\section*{Thermomechanical field limit of a silicon xylophone-bar magnetometer}

\subsection*{Problem}

A silicon bar of length $L = 1000\,\mu\mathrm{m}$, width $w = 40\,\mu\mathrm{m}$ and thickness $h = 10\,\mu\mathrm{m}$ has its length along $x$, its width along $y$ and its thickness along $z$. Its middle is at $x=0$, and $x$ is the $[110]$ crystal direction. Like a xylophone bar, it is supported at the two nodes of its lowest free--free bending mode, in which it vibrates along $z$. The supports are also the electrical leads. A current
\begin{equation}
i(t)=\sqrt{2}\,I\cos\omega_0 t
\end{equation}
of rms value $I = 5$ mA, counted positive along $+x$, flows from node to node at the angular resonance frequency $\omega_0$. The two overhangs carry no current. A uniform magnetic field $B$ points along $+y$, and the temperature is $T = 300$ K.

Use the compiled elastic constants of silicon $C_{11} = 165.64$ GPa, $C_{12} = 63.94$ GPa and $C_{44} = 79.51$ GPa (Oses 2018) and the compiled thermal conductivity $\kappa = 130$ W/(m\,K) (Ioffe Institute), all taken to hold for this bar at $T$. The density $\rho = 2300$ kg/m$^3$, the resistivity $\rho_e = 2$ m$\Omega$\,cm and the quality factor $Q = 10000$ are assumed parameters of the model. Results that depend on them are the model's.

The premises are these:
\begin{itemize}
\item The bar is a linear Euler--Bernoulli beam under uniaxial stress, with uniform viscous damping.
\item The supports are massless points that fix the deflection and exert no torque.
\item The current source is ideal, so neither the motion nor electrical noise changes $i(t)$.
\item A noiseless lock-in readout measures the coordinate of the resonant mode.
\item The thermal force is classical and white. In parts (a) to (d) the whole bar is at $T$.
\item Spectral densities are one-sided: a variance is the integral of the density over the frequency $\nu$ from $0$ to $\infty$.
\end{itemize}

Find
\begin{enumerate}
\item[(a)] the mode shape, the nodes and the resonance frequency;
\item[(b)] the effective mass, stiffness and damping, and the length that couples the field to the mode;
\item[(c)] the vibration amplitude in a field $B = 50\,\mu\mathrm{T}$, and the signal bandwidth;
\item[(d)] the noise-equivalent field per root hertz, and the rms error of a reading averaged over $t_a = 1$ s;
\item[(e)] the Joule heating, and the noise-equivalent field at the largest current that keeps the peak temperature rise within $\Delta T_{\max} = 3$ K.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Mode shape and frequency}

A uniaxial stress $\sigma$ along $[110]$ has the components $\sigma_{11}=\sigma_{22}=\sigma_{12}=\sigma/2$ in the cubic axes. Hooke's law gives the strains
\begin{equation}
\varepsilon_{11}=\varepsilon_{22}=\frac{C_{11}\,\sigma}{2(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad
\varepsilon_{12}=\frac{\sigma}{4C_{44}} .
\end{equation}
The strain along the bar is $(\varepsilon_{11}+\varepsilon_{22})/2+\varepsilon_{12}=\sigma/E$, so Young's modulus is
\begin{equation}
E=\left[\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac{1}{4C_{44}}\right]^{-1}=169\ \mathrm{GPa}.
\end{equation}

The cross-section has area $A=wh=400\,\mu\mathrm{m}^2$ and second moment $J=wh^3/12$. The deflection $u(x,t)$ obeys
\begin{equation}\label{eq:beam}
\rho A\,\frac{\partial^2u}{\partial t^2}+\gamma\,\frac{\partial u}{\partial t}+EJ\,\frac{\partial^4u}{\partial x^4}=p(x,t),
\end{equation}
where $\gamma$ is the damping coefficient per length and $p$ is the force per length.

Set $\gamma=0$ and $p=0$, and write $u=f(\xi)\cos\omega_0t$ with $\xi=x/L$. With primes for derivatives in $\xi$,
\begin{equation}\label{eq:eigen}
f''''=\lambda^4f,\qquad \lambda^4=\frac{\rho A\,\omega_0^2L^4}{EJ}.
\end{equation}
A free end carries neither bending moment nor shear force, so $f''=f'''=0$ at $\xi=\pm1/2$. With $a=\lambda/2$, the symmetric solution that satisfies the moment condition is
\begin{equation}\label{eq:shape}
f(\xi)=-\frac12\left[\frac{\cos\lambda\xi}{\cos a}+\frac{\cosh\lambda\xi}{\cosh a}\right].
\end{equation}
The shear condition requires
\begin{equation}\label{eq:char}
\tan a+\tanh a=0 .
\end{equation}
Both terms are positive for $0<a<\pi/2$. The lowest positive root lies between $\pi/2$ and $\pi$ and gives $\lambda=4.7300$.

For this root $\cos a<0$, so $f$ falls monotonically from $f(0)=0.608$ to $f(1/2)=-1$. The peak magnitude is therefore $1$, reached at the tips, and each half of the bar has one node. Solving $f(\xi_n)=0$ gives $\xi_n=0.2758$. The supports stand $224\,\mu\mathrm{m}$ from the ends, and the current-carrying segment has the length
\begin{equation}
L_c=2\xi_nL=552\,\mu\mathrm{m}.
\end{equation}
Because the mode does not move at the supports, it is also a mode of the supported bar. Equation~\eqref{eq:eigen} gives its frequency:
\begin{equation}\label{eq:freq}
\omega_0=\frac{\lambda^2h}{L^2}\sqrt{\frac{E}{12\rho}},\qquad
\nu_0=\frac{\omega_0}{2\pi}=88.1\ \mathrm{kHz}.
\end{equation}

\subsubsection*{(b) Reduction to one oscillator}

Define the modal coordinate $q(t)=\int fu\,dx\big/\int f^2dx$, with both integrals over the whole bar. For motion in this mode $u=qf$, so $|q|$ is the tip displacement. Multiply Eq.~\eqref{eq:beam} by $f$ and integrate over the bar. Four integrations by parts move the derivatives from $u$ to $f$, and the boundary terms vanish because both functions satisfy the free-end conditions. The support reactions drop out because they act where $f=0$. The result is
\begin{equation}\label{eq:osc}
m_{\mathrm{eff}}\,\ddot q+b\,\dot q+k_{\mathrm{eff}}\,q=F_L(t)+F_n(t),
\end{equation}
where $F_L$ and $F_n$ are the values of $\int fp\,dx$ for the Lorentz and thermal loads, and
\begin{equation}
m_{\mathrm{eff}}=\rho A\int f^2dx,\qquad
k_{\mathrm{eff}}=m_{\mathrm{eff}}\,\omega_0^2,\qquad
b=\gamma\int f^2dx=\frac{m_{\mathrm{eff}}\,\omega_0}{Q}.
\end{equation}
The last equality defines $Q$.

Squaring Eq.~\eqref{eq:shape} and integrating gives
\begin{equation}
\int_{-1/2}^{1/2}f^2d\xi=\frac18\left(\frac{1}{\cos^2a}+\frac{1}{\cosh^2a}\right)+\frac{3(\tan a+\tanh a)}{4\lambda}=\frac14 .
\end{equation}
Here Eq.~\eqref{eq:char} removes the second term and makes the first bracket, $2+\tan^2a-\tanh^2a$, equal to $2$. Hence
\begin{equation}
\begin{aligned}
m_{\mathrm{eff}}&=\tfrac14\rho AL=230\ \mathrm{ng},\\
k_{\mathrm{eff}}&=(230\ \mathrm{ng})(2\pi\times88.1\ \mathrm{kHz})^2=70.5\ \mathrm{N/m},\\
b&=\frac{(230\ \mathrm{ng})(2\pi\times88.1\ \mathrm{kHz})}{10000}=12.7\ \mathrm{nN\,s/m}.
\end{aligned}
\end{equation}

A current along $x$ in a field along $y$ feels the force per length $i(t)B$ along $z$. This load acts between the nodes, so
\begin{equation}\label{eq:force}
F_L(t)=\sqrt2\,I\ell B\cos\omega_0t,\qquad
\ell=\int_{-L_c/2}^{L_c/2}f\,dx=L_c\langle f\rangle_c ,
\end{equation}
where $\langle f\rangle_c$ is the mean of $f$ over the current-carrying segment. Integrating Eq.~\eqref{eq:shape} gives
\begin{equation}
\eta\equiv\frac{\ell}{L}=-\frac1\lambda\left[\frac{\sin\lambda\xi_n}{\cos a}+\frac{\sinh\lambda\xi_n}{\cosh a}\right]=0.2187.
\end{equation}
Thus $\langle f\rangle_c=0.396$, and the coupling length is $\ell=219\,\mu\mathrm{m}$.

The mean has to be taken over the current path. Over the whole bar,
\begin{equation}
\int_{-1/2}^{1/2}f\,d\xi=-\frac{\tan a+\tanh a}{\lambda}=0 ,
\end{equation}
so a current running from tip to tip would not drive this mode: the two overhangs would cancel the middle. Since $f$ is positive between the nodes and negative outside them, feeding the current at the nodes maximizes $\ell$.

\subsubsection*{(c) Signal and bandwidth}

At resonance the inertial and elastic terms of Eq.~\eqref{eq:osc} cancel, and the damping force balances the drive. The steady response to Eq.~\eqref{eq:force} is
\begin{equation}\label{eq:resp}
q(t)=\mathcal{R}B\sin\omega_0t,\qquad
\mathcal{R}=\frac{\sqrt2\,I\ell}{b\,\omega_0}=\frac{\sqrt2\,I\ell\,Q}{k_{\mathrm{eff}}}.
\end{equation}
With $1\ \mathrm{T}=1\ \mathrm{N/(A\,m)}$, the responsivity is
\begin{equation}
\mathcal{R}=\frac{\sqrt2\,(5\ \mathrm{mA})(219\,\mu\mathrm{m})(10000)}{70.5\ \mathrm{N/m}}=219\ \mathrm{pm}/\mu\mathrm{T}.
\end{equation}
The field of $50\,\mu\mathrm{T}$ gives a tip amplitude of $11.0$ nm.

A field that varies at angular frequency $\Omega$ produces force sidebands at $\omega_0\pm\Omega$. For a time dependence $e^{j\omega t}$, with $j^2=-1$, the displacement per force is
\begin{equation}
\chi(\omega)=\frac{1}{k_{\mathrm{eff}}-m_{\mathrm{eff}}\,\omega^2+jb\omega}.
\end{equation}
To leading order for $Q\gg1$ and $|\Omega|\ll\omega_0$, which we take as premises for the lock-in output,
\begin{equation}\label{eq:lowpass}
\chi(\omega_0+\Omega)=\frac{1}{jb\omega_0}\,\frac{1}{1+j\Omega\tau},\qquad
\tau=\frac{2Q}{\omega_0}=36.1\ \mathrm{ms}.
\end{equation}
The factor $1/j$ turns a cosine force into a sine displacement. The second factor passes the envelope through a first-order low-pass filter, whose half-power frequency is the signal bandwidth:
\begin{equation}
\nu_c=\frac{1}{2\pi\tau}=\frac{\nu_0}{2Q}=4.41\ \mathrm{Hz}.
\end{equation}

\subsubsection*{(d) Noise-equivalent field}

Let the white thermal force $F_n$ have the density $S_F$. It produces the displacement variance
\begin{equation}
\overline{q^2}=S_F\int_0^\infty|\chi(2\pi\nu)|^2\,d\nu=\frac{S_F}{4\,b\,k_{\mathrm{eff}}}.
\end{equation}
For a classical oscillator in thermal equilibrium, the equipartition theorem requires $k_{\mathrm{eff}}\,\overline{q^2}=k_BT$, where $k_B$ is Boltzmann's constant. This corresponds to an rms tip displacement of $7.67$ pm in the mode. Equating the two variances fixes the force noise:
\begin{equation}\label{eq:SF}
S_F=4k_BT\,b=\frac{4k_BT\,m_{\mathrm{eff}}\,\omega_0}{Q},\qquad
\sqrt{S_F}=14.5\ \mathrm{fN}/\sqrt{\mathrm{Hz}} .
\end{equation}

To refer this noise to the field, split its part near resonance into two slowly varying components:
\begin{equation}
F_n(t)=X(t)\cos\omega_0t+Y(t)\sin\omega_0t .
\end{equation}
The component $X$ is the low-frequency part of $2F_n\cos\omega_0t$. This multiplication shifts the noise at $\nu_0+\nu$ and the noise at $\nu_0-\nu$ to the frequency $\nu$, each with unit gain. The two bands are uncorrelated, so their densities add and $S_X=2S_F$.

The lock-in measures the amplitude of $\sin\omega_0t$ in $q$ and divides it by $\mathcal{R}$ to form the reading $\hat B$. By Eq.~\eqref{eq:lowpass}, $Y$ drives the cosine component of $q$ and is rejected, while $X$ enters together with the signal:
\begin{equation}\label{eq:reading}
\tau\,\frac{d\hat B}{dt}+\hat B=B+\frac{X}{\sqrt2\,I\ell}.
\end{equation}
The last term acts as an added field with the density $S_X/(2I^2\ell^2)=S_F/(I\ell)^2$. The factor $2$ from the two sidebands cancels the factor $2$ between the squared peak and rms currents. The square root of this density is the noise-equivalent field:
\begin{equation}\label{eq:Bn}
\boxed{B_n=\frac{\sqrt{4k_BT\,m_{\mathrm{eff}}\,\omega_0/Q}}{I\,L_c\,\langle f\rangle_c}}
\end{equation}
Signal and noise pass through the same filter in Eq.~\eqref{eq:reading}, so $B_n$ is independent of the signal frequency within the premises of Eq.~\eqref{eq:lowpass}. It is also independent of the normalization of $f$, because rescaling $f$ multiplies $\sqrt{m_{\mathrm{eff}}}$ and $\langle f\rangle_c$ by the same factor. For the model bar,
\begin{equation}
B_n=\frac{14.5\ \mathrm{fN}/\sqrt{\mathrm{Hz}}}{(5\ \mathrm{mA})(219\,\mu\mathrm{m})}=13.3\ \mathrm{nT}/\sqrt{\mathrm{Hz}} .
\end{equation}

Without further filtering, the reading has the variance
\begin{equation}
\sigma_0^2=\int_0^\infty\frac{B_n^2\,d\nu}{1+(2\pi\nu\tau)^2}=\frac{B_n^2}{4\tau},
\end{equation}
so $\sigma_0=34.9$ nT. As a check on the factors of $2$, the sine amplitude then has the variance $\mathcal{R}^2\sigma_0^2=k_BT/k_{\mathrm{eff}}$. The cosine amplitude has the same variance, and $\overline{q^2}$ is half their sum, which returns equipartition.

By Eq.~\eqref{eq:reading}, the noise in the reading has the autocovariance $\sigma_0^2e^{-|s|/\tau}$ at time lag $s$. Its average over $t_a$ therefore has the variance
\begin{equation}
\sigma_B^2=\frac{2\sigma_0^2}{t_a^2}\int_0^{t_a}(t_a-s)\,e^{-s/\tau}ds
=\frac{B_n^2}{2t_a}\left[1-\frac{\tau}{t_a}\left(1-e^{-t_a/\tau}\right)\right].
\end{equation}
For $t_a=1$ s the rms error is $\sigma_B=9.22$ nT. For $t_a\gg\tau$ the bracket tends to $1$, and the noise bandwidth of the average is $1/(2t_a)$.

\subsubsection*{(e) Limit set by Joule heating}

Inserting $m_{\mathrm{eff}}=\rho whL/4$, $\ell=\eta L$ and Eq.~\eqref{eq:freq} into Eq.~\eqref{eq:Bn} gives
\begin{equation}\label{eq:geom}
B_n^2=\frac{\lambda^2}{\eta^2}\,\frac{k_BT}{Q\,I^2}\,\frac{wh^2}{L^3}\sqrt{\frac{E\rho}{12}} .
\end{equation}
The field limit falls as $1/I$, while the dissipated power grows as $I^2$. The segment between the nodes has the resistance $R_e=\rho_eL_c/A=27.6\ \Omega$ and dissipates $I^2R_e=0.690$ mW.

Take the current density as uniform, the supports as held at $T$, the surfaces as insulating, and $\kappa$ and $\rho_e$ as constant. The overhangs then stay at $T$, and the time-averaged temperature rise $\theta(x)$ between the nodes obeys
\begin{equation}
\kappa A\,\frac{d^2\theta}{dx^2}=-\frac{\rho_eI^2}{A},\qquad \theta(\pm L_c/2)=0 .
\end{equation}
The solution and its peak value are
\begin{equation}
\theta(x)=\frac{\rho_eI^2}{2\kappa A^2}\left(\frac{L_c^2}{4}-x^2\right),\qquad
\Delta T=\frac{\rho_eI^2L_c^2}{8\kappa A^2}.
\end{equation}
At $5$ mA the peak rise is $\Delta T=0.915$ K. The allowed rise of $3$ K is reached at
\begin{equation}
I_{\max}=\frac{A}{L_c}\sqrt{\frac{8\kappa\,\Delta T_{\max}}{\rho_e}}=9.06\ \mathrm{mA}.
\end{equation}
Substituting this current into Eq.~\eqref{eq:geom}, with $\eta L=L_c\langle f\rangle_c$, gives
\begin{equation}\label{eq:min}
B_{n,\min}^2=\frac{\lambda^2}{8\langle f\rangle_c^2}\,\frac{k_BT\,\rho_e}{\kappa\,\Delta T_{\max}\,Q\,wL}\sqrt{\frac{E\rho}{12}},\qquad
B_{n,\min}=7.33\ \mathrm{nT}/\sqrt{\mathrm{Hz}} .
\end{equation}

Equation~\eqref{eq:min} evaluates the force noise at $T$. If each element of the bar instead contributes independent noise at its local temperature, with $\gamma$ unchanged, Eq.~\eqref{eq:SF} becomes $S_F=4k_B\gamma\int(T+\theta)f^2dx$. Since $0\le\theta\le\Delta T_{\max}$, the field limit rises by at most the factor $\sqrt{1+\Delta T_{\max}/T}$, an increase of $0.50$ percent.

The thickness has cancelled from Eq.~\eqref{eq:min}, because the force noise $\sqrt{S_F}$ and the allowed current are both proportional to $h$. At fixed $Q$, temperature, material parameters and allowed temperature rise, the thermomechanical field limit scales as $(wL)^{-1/2}$, so halving it takes four times the plan area of the bar.

The noise-equivalent field $B_n$ of Eq.~\eqref{eq:geom} is plotted against the current for the thicknesses $h = 5$, $10$ and $20\,\mu\mathrm{m}$, with $L$, $w$, $Q$, $T$ and the material parameters held fixed. At a given current the thinner bar has the lower $B_n$, but it also reaches the allowed rise of $3$ K sooner: the marked points lie at $I_{\max} = 4.53$, $9.06$ and $18.1$ mA. All three fall on the same level $B_{n,\min} = 7.33\ \mathrm{nT}/\sqrt{\mathrm{Hz}}$, and the parts of the curves below it require a temperature rise above $\Delta T_{\max}$.

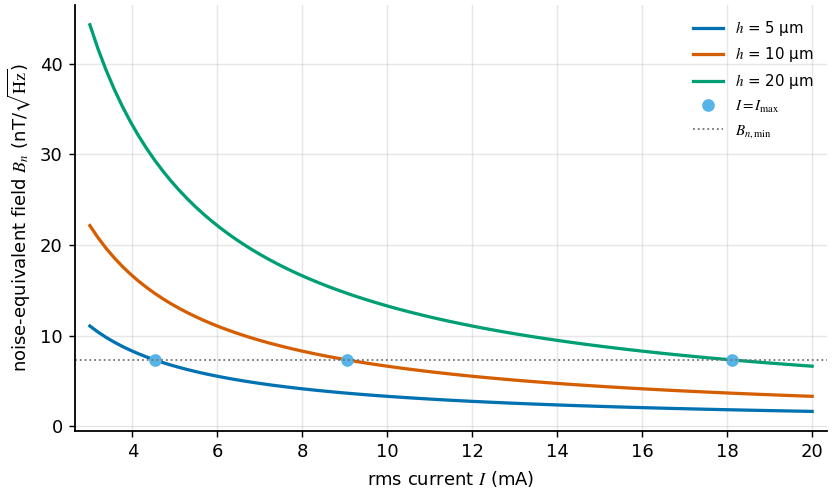

